\section*{Path tolerance and focus loss from windows at several pupil stops}

A projection lens with an image-side numerical aperture of 0.55 exposes a wafer at a wavelength of 13.5 nm. A pupil stop can reduce the aperture. At each stop an engineer steps the focus and records the window $W$: the full range of focus settings at which every point of the exposure field prints acceptably. Two quantities are wanted from these windows:
\begin{itemize}
\item the factor $k_2$, which states how much defocus path difference the process tolerates;
\item the focus loss $b$, which is the full range of wafer height across the field.
\end{itemize}

\subsection*{The data}

The readings below were made for this exercise and rounded to a tenth of a nanometre.

\begin{center}
\begin{tabular}{ccc}
Stop $i$ & $\mathrm{NA}_i$ & $W_i$ (nm) \\ \hline
1 & 0.33 & 94.4 \\
2 & 0.40 & 58.8 \\
3 & 0.45 & 43.2 \\
4 & 0.50 & 32.8 \\
5 & 0.55 & 24.1
\end{tabular}
\end{center}

Each reading has an independent error with zero mean and a standard deviation $\sigma=0.5$ nm, rounding included. The aperture scale has a common relative standard uncertainty of 0.5\%, independent of the reading errors: if one stop is wrong by some fraction, all are wrong by that fraction.

\textbf{Task.} Find $k_2$ and $b$ with their uncertainties. Then find the height range that would give a window of 28 nm at the full aperture.

\subsection*{From path difference to depth of focus}

The model lens is free of aberrations, its pupil is circular and unobscured, and the image space is vacuum. The marginal ray meets the axis at an angle $\theta$ with $\sin\theta=\mathrm{NA}$. Write $c=\cos\theta=\sqrt{1-\mathrm{NA}^2}$.

A wave converging on the focus has equal phase on a sphere of radius $L$ around that focus. Take a point on the axis, displaced from the focus by $z$ towards the pupil. Its distance from the point of the sphere on the marginal ray is $\sqrt{L^2-2Lzc+z^2}$, and its distance from the point on the axial ray is $L-z$. For a distant sphere the path difference becomes
\begin{equation}
\Delta=\lim_{L\to\infty}\left[\sqrt{L^2-2Lzc+z^2}-(L-z)\right]=z(1-c).
\label{eq:path}
\end{equation}
No small-angle step has been used.

The process accepts $|\Delta|\le q\lambda$, where the fraction $q$ is taken to be the same at all five stops. Defocus may then reach $q\lambda/(1-c)$ on either side. With the convention $k_2=4q$, the full depth of focus is
\begin{equation}
D=\frac{2q\lambda}{1-c}=k_2u,\qquad
u=\frac{\lambda}{2\left(1-\sqrt{1-\mathrm{NA}^2}\right)}.
\label{eq:dof}
\end{equation}

The paraxial counterpart of $u$ is $p=\lambda/\mathrm{NA}^2$. Because $\mathrm{NA}^2=(1-c)(1+c)$,
\begin{equation}
u=p\,\frac{1+c}{2}=p-\frac{\lambda}{2(1+c)}.
\label{eq:offset}
\end{equation}
The ratio $u/p$ tends to 1 as $\mathrm{NA}\to0$, and $u$ lies below $p$ at every aperture between 0 and 1. At the full aperture here, $u/p=0.918$. The difference $p-u$ lies between $\lambda/4$ and $\lambda/2$. This near-constant offset will matter when $b$ is inferred.

\subsection*{From depth of focus to window}

Let the wafer heights in the field run from $-b/2$ to $b/2$, with both ends present. At focus setting $f$, a point at height $h$ has defocus $f+h$. All points are acceptable if $|f|+b/2\le D/2$. The allowed settings therefore span
\begin{equation}
W=D-b=k_2u-b,
\label{eq:window}
\end{equation}
provided $D\ge b$. Plotted against $u$, the windows form a straight line with slope $k_2$ and intercept $-b$.

Two stops already give a first estimate, since $b$ cancels from the difference of their windows:
\begin{equation}
k_2\approx\frac{W_1-W_5}{u_1-u_5}=0.884.
\end{equation}

\subsection*{Inverting all five readings}

The errors have equal variance, so minimise the sum of squares $\sum_i(W_i-k_2u_i+b)^2$. Let bars denote means over the five stops. Setting the derivative with respect to $b$ to zero gives $b=k_2\bar u-\bar W$. Inserting this into the condition for $k_2$ gives
\begin{equation}
k_2=\frac{1}{S}\sum_{i=1}^{5}(u_i-\bar u)W_i,\qquad
S=\sum_{i=1}^{5}(u_i-\bar u)^2.
\label{eq:fit}
\end{equation}

Here $\bar u=71.2$ nm and $\sqrt S=62.7$ nm. The fit yields
\begin{equation}
k_2=0.881,\qquad b=12.1\ \mathrm{nm}.
\end{equation}
The tolerated path difference is $q=k_2/4=0.220$ of a wavelength. The individual values are:

\begin{center}
\begin{tabular}{cccc}
Stop $i$ & $u_i$ (nm) & Fitted $W$ (nm) & Reading minus fit (nm) \\ \hline
1 & 120.49 & 94.15 & 0.25 \\
2 & 80.85 & 59.21 & -0.41 \\
3 & 63.10 & 43.56 & -0.36 \\
4 & 50.38 & 32.35 & 0.45 \\
5 & 40.95 & 24.03 & 0.07
\end{tabular}
\end{center}

The sum of squared residuals divided by $\sigma^2$ is $\chi^2=2.26$. Five readings minus two fitted parameters leave three degrees of freedom, so the expected value is 3. The scatter gives no reason to reject the line.

The five readings lie close to one straight line, whose extension to $u=0$ meets the vertical axis at $-b=-12.1$ nm. The figure shows the windows $W_i$ against $u_i$ at the fixed wavelength of 13.5 nm, together with the fitted line $k_2u-b$. The part of the line below $W=0$ serves only to read off the intercept and does not represent a window.

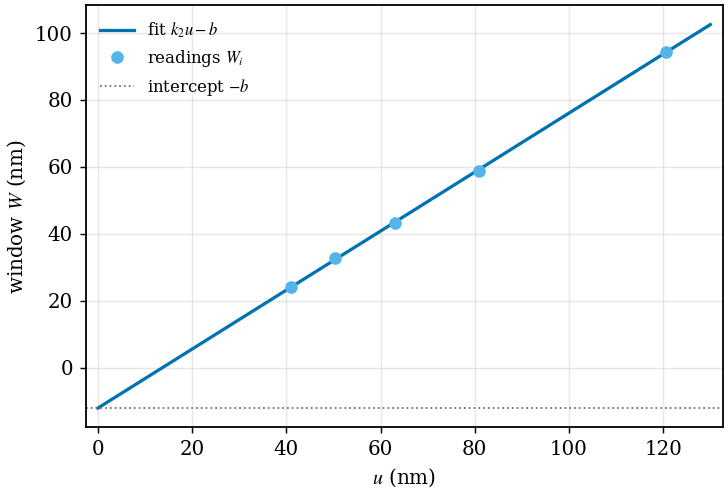

\subsection*{How reading errors carry through}

Equation (\ref{eq:fit}) is linear in the readings. An error $\delta W_i$ therefore changes the results by
\begin{equation}
\delta k_2=\frac1S\sum_i(u_i-\bar u)\,\delta W_i,\qquad
\delta b=\bar u\,\delta k_2-\delta\bar W.
\end{equation}
The covariance of $\delta k_2$ and $\delta\bar W$ is proportional to $\sum_i(u_i-\bar u)$ and vanishes. Hence
\begin{equation}
\sigma_k^2=\frac{\sigma^2}{S},\qquad
\sigma_b^2=\sigma^2\left(\frac15+\frac{\bar u^2}{S}\right),\qquad
\mathrm{cov}(k_2,b)=\frac{\bar u\,\sigma^2}{S}.
\label{eq:cov}
\end{equation}
The values are $\sigma_k=0.0080$ and $\sigma_b=0.61$ nm, with a correlation coefficient of 0.93. A fit that overestimates the slope tends to overestimate the loss too.

This correlation has to be kept when a window is predicted. From $W=\bar W+k_2(u-\bar u)$,
\begin{equation}
\sigma_W^2(u)=\sigma^2\left(\frac15+\frac{(u-\bar u)^2}{S}\right).
\label{eq:pred}
\end{equation}
At the full aperture this gives 0.33 nm. Treating $k_2$ and $b$ as independent would give 0.69 nm.

\subsection*{How scale errors carry through}

Suppose the stated apertures are too large by a small common fraction $\eta$. Differentiating $u$ gives
\begin{equation}
\mathrm{NA}\,\frac{du}{d\,\mathrm{NA}}=-u\,\frac{1+c}{c}=-(2u+r),\qquad r=\frac{\lambda}{2c}.
\label{eq:scale}
\end{equation}
The $u_i$ used in the fit are then too small by $\eta(2u_i+r_i)$. Let $r=su+t$ be the least-squares line through the five points $(u_i,r_i)$. For windows that obey equation (\ref{eq:window}), the first-order changes in the fit are
\begin{equation}
\delta k_2=\eta k_2(2+s),\qquad \delta b=-\eta k_2t.
\label{eq:nashift}
\end{equation}
The stops give $s=-0.0109$ and $t=8.36$ nm. For $\eta=0.5\%$, $k_2$ shifts by 0.0088 and $b$ by -0.037 nm. The aperture scale thus affects the slope more than the reading errors do, while its effect on the loss is less than a tenth of $\sigma_b$.

Adding the independent contributions in quadrature gives the answer to the first part:
\begin{equation}
k_2=0.881\pm0.012,\qquad
b=(12.1\pm0.6)\ \mathrm{nm}.
\end{equation}

Three other systematic errors follow directly from equation (\ref{eq:window}):
\begin{itemize}
\item If the assumed wavelength is multiplied by a factor, $k_2$ is divided by it. The products $k_2u_i$ and the loss $b$ stay the same.
\item If the focus scale multiplies all windows by a factor, $k_2$ and $b$ are multiplied by it.
\item If all windows are too wide by the same length, $b$ comes out too small by that length and $k_2$ is unchanged.
\end{itemize}

\subsection*{What a paraxial inversion would report}

Replace $u_i$ by $p_i=\lambda/\mathrm{NA}_i^2$ and repeat the fit. The results are $k_2=0.884$ and $b=15.4$ nm, with $\chi^2=2.09$. The slope changes by less than $\sigma_k$, but the loss rises by 3.31 nm, more than four times its uncertainty.

Equation (\ref{eq:offset}) explains this. In terms of $p$, the nonparaxial window is
\begin{equation}
W=k_2p-\left[b+\frac{k_2\lambda}{2(1+c)}\right].
\end{equation}
The second term in the bracket runs from 3.06 nm at the smallest stop to 3.24 nm at the largest. Its variation is smaller than $\sigma$, so a constant can absorb it. The paraxial fit then books a property of the ray geometry as wafer height. Its $\chi^2$ is also below 3, so the quality of the fit gives no warning.

\subsection*{The height range for the required window}

At the full aperture the nonparaxial depth of focus is $D=k_2u_5=36.1$ nm. Reading errors contribute $u_5\sigma_k=0.33$ nm to its uncertainty. An aperture-scale error changes both factors of $D$:
\begin{equation}
\delta D=u_5\,\delta k_2-\eta k_2(2u_5+r_5)=\eta k_2(su_5-r_5).
\end{equation}
The terms in $2u_5$ cancel, which leaves -0.038 nm for $\eta=0.5\%$. A window of $W_{\mathrm{req}}=28$ nm therefore requires
\begin{equation}
b_{\mathrm{req}}=D-W_{\mathrm{req}}=(8.1\pm0.3)\ \mathrm{nm}.
\end{equation}

The needed reduction is $b-b_{\mathrm{req}}=4.0$ nm. The paraxial fit asks for a reduction of 3.9 nm, which agrees within the uncertainty $\sigma_W(u_5)$, because in both fits the reduction equals $W_{\mathrm{req}}$ minus the fitted window.

The absolute specifications differ. The paraxial fit would permit a height range of 11.4 nm. If the wafer height is measured independently and held to that limit, equation (\ref{eq:window}) with the nonparaxial $D$ predicts a window of 24.7 nm instead of the required 28 nm. A height specification for this model lens therefore has to use the nonparaxial $b_{\mathrm{req}}$.